Appendix. The point-nucleus assumption in the weak-charge matrix element

1. Premises and notation

The nuclear-spin-independent weak interaction of an electron with a nucleus of Z protons and N neutrons is

H = −[G_F/(2√2)] Q_W γ₅ ρ(r),   Q_W = −N + Z(1 − 4 sin²θ_W).   (1)

Here G_F is the Fermi constant, θ_W is the weak mixing angle, and γ₅ is the Dirac matrix that exchanges the upper and lower spinor components. The spherical density ρ has unit volume integral and is taken to be the same for protons and neutrons.

The assumption examined is that the electron waves in the matrix element of H may be replaced by the leading small-r power of the point-charge waves, Eq. (5), and evaluated at the nuclear radius r₀. Below, the full waves in the field of a uniformly charged sphere are used instead and averaged over the nucleus, and the resulting factor K is derived.

Three premises are kept throughout.

(a) One valence electron moves in a central potential V(r), which is that of the nucleus at short distance and that of an ion of charge Z_a e at long distance. Its energy is ε = −Z_a²E_h/(2ν²), where E_h is the Hartree energy and ν is the effective quantum number. The quantum defect is independent of energy.

(b) Both ε and the screening are dropped in an inner region that extends well beyond a₀/Z, where a₀ is the Bohr radius.

(c) The normalisation integral comes from an outer region, overlapping the inner one, in which the motion is nonrelativistic and semiclassical.

With m the electron mass and α = ħ/(mca₀), define

ζ = Zα,   γ = √(1 − ζ²),   η = Zr₀/a₀,   x = r/r₀,

and take γ > 1/2. A prime denotes d/dx. The wave function has upper component PΩ_κ/r and lower component iQΩ_(−κ)/r, where the Ω are spherical spinors, κ = −1 for s½ and κ = +1 for p½. Writing V = −(ζħc/r₀)v(x), the radial Dirac equations in the inner region are

P′ + κP/x = (2η/ζ + ζv)Q,   Q′ − κQ/x = −ζvP.   (2)

The term 2η/ζ = 2mcr₀/ħ carries the electron mass. Since γ₅ pairs the upper component of one state with the lower component of the other, the angular integration gives

M ≡ |⟨s½|H|p½⟩| = [G_F|Q_W|/(8√2 π)] ⟨W/r²⟩_ρ,   W = P_s Q_p − Q_s P_p,   (3)

where ⟨…⟩_ρ is the average over ρ and the phases are chosen so that W is positive in the nucleus.

2. Where the assumption enters

For a point charge v = 1/x. The substitution

P = C(U − κxU′),   Q = κCζU   (4)

satisfies the second of Eqs. (2) and turns the first into

x(xU′)′ = (γ² − 2ηx)U.

The solutions are the Bessel functions J_2γ(y) and Y_2γ(y) of argument y = √(8ηx). The regular one is U = J_2γ(y).

For y ≫ 1 the mean of P² over an oscillation is C²y/(4π). For a normalised semiclassical state this mean is mω/(πp), with level spacing ħω = dε/dν = Z_a²E_h/ν³ and local momentum p = ħ√(2Z/(a₀r)). Equating the two fixes

C² = Z_a²/(Za₀ν³).

The s½ and p½ waves share the same U, so Eq. (4) gives W = 2ζC_s C_p U². At small y,

U ≈ (2ηx)^γ/Γ(2γ + 1),   (5)

and W/r² diverges at the origin as r^(2γ−2).

The assumption enters at this step. The point-charge form (5) is used at the nucleus, and the average in Eq. (3) is replaced by the value at x = 1. The result is

M₀ = G_F ħ|Q_W| Z² Z_a² R / [4√2 π m c a₀⁴ (ν_s ν_p)^(3/2)],   (6)

R = 4 [a₀/(2Zr₀)]^(2−2γ) / Γ(2γ + 1)².

At fixed N/Z the weak charge is proportional to Z, so that M₀ ∝ Z³R at fixed Z_a, ν_s and ν_p. For constant nuclear density, r₀ ∝ Z^(1/3). With dγ/d ln Z = −ζ²/γ, the local exponent is then

d ln M₀/d ln Z = 3 + (2ζ²/γ)[ln(1/(2η)) + 2ψ(2γ + 1)] − (8/3)(1 − γ),   (7)

where ψ is the digamma function.

Restoring the average while keeping the waves (5) would multiply M₀ by ⟨x^(2γ−2)⟩_ρ, which is 3/(2γ + 1) for a uniform sphere. This differs from 1 at order ζ². The change of the potential inside the nucleus acts at the same order, as the next section shows, so the two parts of the assumption have to be dropped together.

3. The waves inside a uniformly charged sphere

Let the charge and ρ both be uniform for x < 1. Then v = (3 − x²)/2 inside and v = 1/x outside. Leaving the normalisation for later, write the interior solutions as

P_s = xf,   Q_s = ζxg,   P_p = xk,   Q_p = ζxh.

Equations (2) become

f′ = (2η + ζ²v)g,   g′ + 2g/x = −vf,
k′ + 2k/x = (2η + ζ²v)h,   h′ = −vk.   (8)

The regular solutions start from f(0) = h(0) = 1 and g(0) = k(0) = 0, and

W = ζx²D,   D = fh − gk.

Equations (8) contain two parameters, ζ² and η. The first correction is therefore the part of K that is linear in these two.

At zeroth order f = h = 1 and k = 0, and the equation for g gives

g = −x/2 + x³/10.

Inserting this g in the equation for f, and h = 1 in the equation for k, and then the resulting k in the equation for h, gives to first order

f = 1 − ζ²b(x) − η(x²/2 − x⁴/20),
k = ζ²(x/2 − x³/10) + 2ηx/3,
h = 1 − ζ²b(x) − η(x²/2 − x⁴/12),   (9)

with b(x) = 3x²/8 − x⁴/10 + x⁶/120. Because k is of first order, the zeroth-order g suffices in D, and

D = 1 − ζ²(x²/2 − x⁴/10 + x⁶/150) − η(2x²/3 − x⁴/15).

The density W/r² is now finite at the centre. For a uniform sphere ⟨xⁿ⟩_ρ = 3/(n + 3), so

⟨D⟩_ρ = 1 − β_D ζ² − (13/35)η,   β_D = 3/10 − 3/70 + 1/450 = 0.2594.   (10)

4. Matching and the first correction

Outside the nucleus Eq. (4) still holds, but the origin is excluded and U may contain both Bessel functions. Scale them as

U₊ = Γ(2γ + 1)(2η)^(−γ) J_2γ(y) = x^γ [1 − 2ηx/(2γ + 1) + …],
U₋ = −π(2η)^γ Y_2γ(y)/Γ(2γ) = x^(−γ) [1 + 2ηx/(2γ − 1) + …].

The next terms of U₋ are of relative order η^(2γ) and η², which combine into η² ln η as γ → 1. For γ > 1/2 they lie beyond first order. The Wronskian is x(U₋U₊′ − U₊U₋′) = 2γ.

Set C = 1 for the unnormalised waves and write U = AU₊ + BU₋. Continuity of P and Q at x = 1 requires U = −g and U′ = f + g for s½, and U = h and U′ = h − k for p½. The Wronskian gives

A = (U₋U′ − UU₋′)/(2γ),   B = (UU₊′ − U₊U′)/(2γ),

and hence

A_s = [U₋f + (U₋ + U₋′)g]/(2γ),
A_p = [(U₋ − U₋′)h − U₋k]/(2γ),   (11)

with all functions taken at x = 1.

The exterior wave is proportional to J_2γ cos δ − Y_2γ sin δ, where

tan δ = π(2η)^(2γ) B/[A Γ(2γ) Γ(2γ + 1)].

At large y this combination has the same amplitude as J_2γ. The comparison with Eq. (6) is made at the same ν_s and ν_p, so premise (c) requires the same amplitude as before. Each interior solution must therefore be multiplied by (cos δ)/A to have the normalisation of U₊.

In that normalisation Eq. (6) corresponds to U = x^γ, for which W/x² = 2ζ at x = 1. The sphere gives instead ζ⟨D⟩_ρ cos δ_s cos δ_p/(A_s A_p). The ratio is

K ≡ M/M₀ = ⟨D⟩_ρ cos δ_s cos δ_p/(2A_s A_p).   (12)

The cosines differ from 1 at order η^(4γ) and drop out of the first correction. To first order the surface values are, from Eq. (9) and the series for U₋,

f = 1 − 17ζ²/60 − 9η/20,   h = 1 − 17ζ²/60 − 5η/12,
k = 2ζ²/5 + 2η/3,   U₋ = 1 + 2η,   U₋′ = −1 + ζ²/2.

Also γ = 1 − ζ²/2. The factor U₋ + U₋′ is of first order, so g = −2/5 suffices in Eq. (11). This gives

2A_s = 1 + ζ²/60 + 3η/4,   A_p = 1 − 7ζ²/30 + η/4,

1/(2A_s A_p) = 1 + (13/60)ζ² − η.   (13)

Equation (13) is the ratio of W/r² at the centre of the sphere to the value used in Eq. (6). Equation (10) is the ratio of the nuclear average to that central value. Their product is the first-order result

K₁ = 1 − β(Zα)² − (48/35) Zr₀/a₀,   β = β_D − 13/60 = 0.0427.   (14)

It holds under premises (a) to (c), for a uniform sphere with ζ² ≪ 1 and η ≪ 1. Both terms lower the matrix element. Neither contains Q_W, Z_a or the effective quantum numbers.

5. Summation of the higher orders

Equation (12) can be evaluated without expanding in ζ² and η, which measures the remainder of Eq. (14). Put f = Σfₙx^(2n), h = Σhₙx^(2n), g = Σgₙx^(2n+1) and k = Σkₙx^(2n+1). With λ = 2η + 3ζ²/2, Eqs. (8) give

(2n + 3)gₙ = −(3fₙ − fₙ₋₁)/2,   (2n + 2)fₙ₊₁ = λgₙ − ζ²gₙ₋₁/2,
(2n + 3)kₙ = λhₙ − ζ²hₙ₋₁/2,   (2n + 2)hₙ₊₁ = −(3kₙ − kₙ₋₁)/2.   (15)

The starting values are f₀ = h₀ = 1, and coefficients with negative index are zero. These series, together with the unexpanded Bessel functions in Eq. (11), determine K.

The limit η → 0 isolates the dependence on ζ². In it h = f, k = −ζ²g and δ = 0, while U₋ = 1 and U₋′ = −γ at the surface. Equation (12) reduces to

K(η → 0) = 2γ² ⟨f² + ζ²g²⟩_ρ / {(1 + γ)[f(1) + (1 − γ)g(1)]²}.   (16)

6. Size for the 6s–7s transition of caesium

Take Z = 55 and Z_a = 1, and model the nucleus as a uniform sphere of assumed radius r₀ = 6 fm. The numbers that follow belong to this model. Its parameters are ζ² = 0.1611, γ = 0.9159 and η = 0.00624, and the relativistic factor is R = 2.82.

The series (15) are summed through n = 7, where the largest coefficient has modulus 4.6 × 10⁻⁸. The s½ phase has modulus 1.4 × 10⁻⁴ rad. The relative changes of the matrix element are:

ζ² term of Eq. (14): -0.69 %
η term of Eq. (14): -0.86 %
First correction, K₁ − 1: -1.54 %
All orders in ζ² at η → 0, Eq. (16): -1.26 %
All orders in ζ² and η, Eq. (12): -2.26 %

The η term exceeds the ζ² term in magnitude although η is much smaller than ζ². The reason is a cancellation in the coefficient of ζ². At this order the central density lies 3.49 % above the value used in Eq. (6), and the average lies 4.18 % below the central density. Each contribution is more than five times their difference.

With the linear term so reduced, the higher orders make up a sizeable share of the total. The first correction supplies 68 % of K − 1. Of the remainder, 80 % is already present at η → 0 and thus comes from ζ⁴ and higher powers of ζ². Averaging the point-charge waves (5) without changing the potential would have given +5.9 %, a correction of the wrong sign.

For absolute values, assume effective quantum numbers 1.9 for 6s, 2.9 for 7s and 2.3 for 6p½. In units of G_F|Q_W|/a₀³, the factor K lowers the 6s–6p½ element from 0.383 to 0.375 and the 7s–6p½ element from 0.203 to 0.199.

Since R ∝ r₀^(2γ−2), the same reduction results if Eq. (6) is evaluated at the radius r₀K^(1/(2γ−2)) = 6.87 fm. The ζ² term of Eq. (14) is independent of r₀ and cancels in the ratio for two isotopes. The η term does not cancel: it changes the logarithmic derivative of M/|Q_W| with respect to r₀ from 2γ − 2 = −0.168 to 2γ − 2 − 48η/35 = −0.177.

For the dependence on Z, Eq. (7) gives a local exponent of 4.92 at caesium. Along the same path ζ² ∝ Z² and η ∝ Z^(4/3), so the first correction adds

−2βζ² − (4/3)(48/35)η = −0.025.

The exponent becomes 4.89, and the growth remains faster than Z³.

Which term of Eq. (14) is the larger along this path? The plot shows both terms and their sum against Z, with r₀ ∝ Z^(1/3) and r₀ = 6 fm at caesium: both lower the matrix element, and the η term is the larger in magnitude up to Z ≈ 76. The point is the all-order result for caesium, -2.26 %, and its distance below the curve of K₁ − 1 shows that the higher orders already matter there.

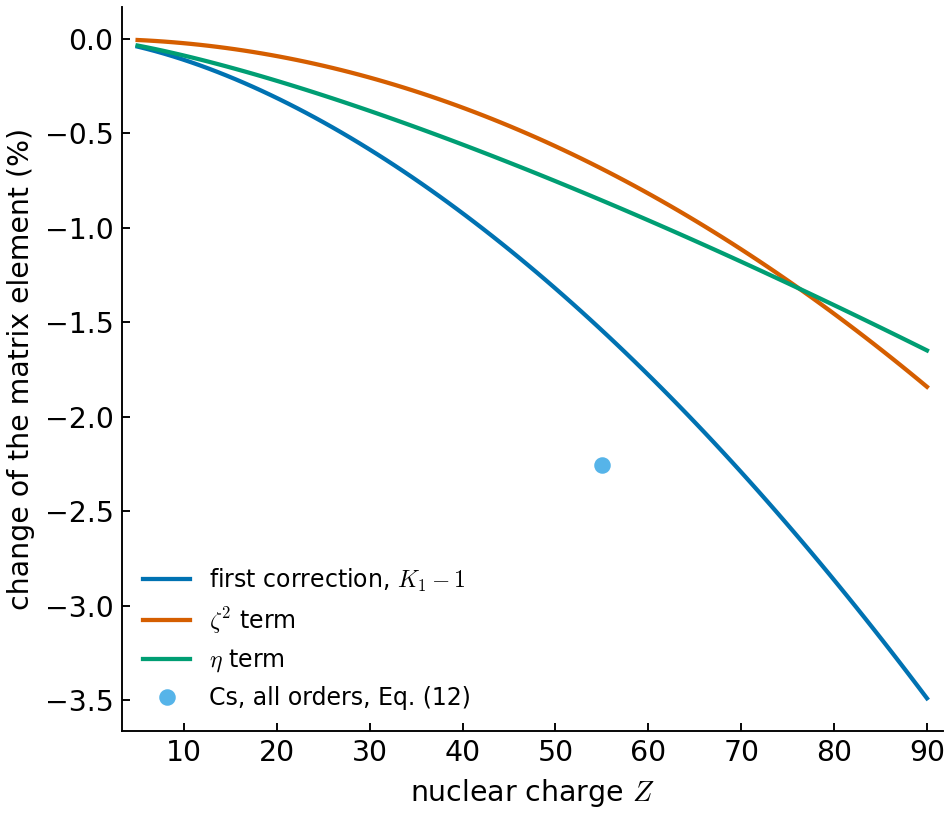

Finally, H is a pseudoscalar and mixes s½ states with p½ states. To first order in H the parity-violating amplitude of the electric dipole operator d is

E_PV = Σₙ [⟨7s|d|np½⟩⟨np½|H|6s⟩/(ε_6s − ε_np) + ⟨7s|H|np½⟩⟨np½|d|6s⟩/(ε_7s − ε_np)].

Hold the energies and dipole elements fixed, and restrict the sum to levels that satisfy premises (a) to (c). Each term then contains one weak matrix element, and each of these acquires the same factor K. The 6s–7s amplitude of the model therefore falls by 1.54 % at first order and by 2.26 % with all orders included. The modulus of the weak charge inferred from a given amplitude scales as 1/K and rises by 2.31 %.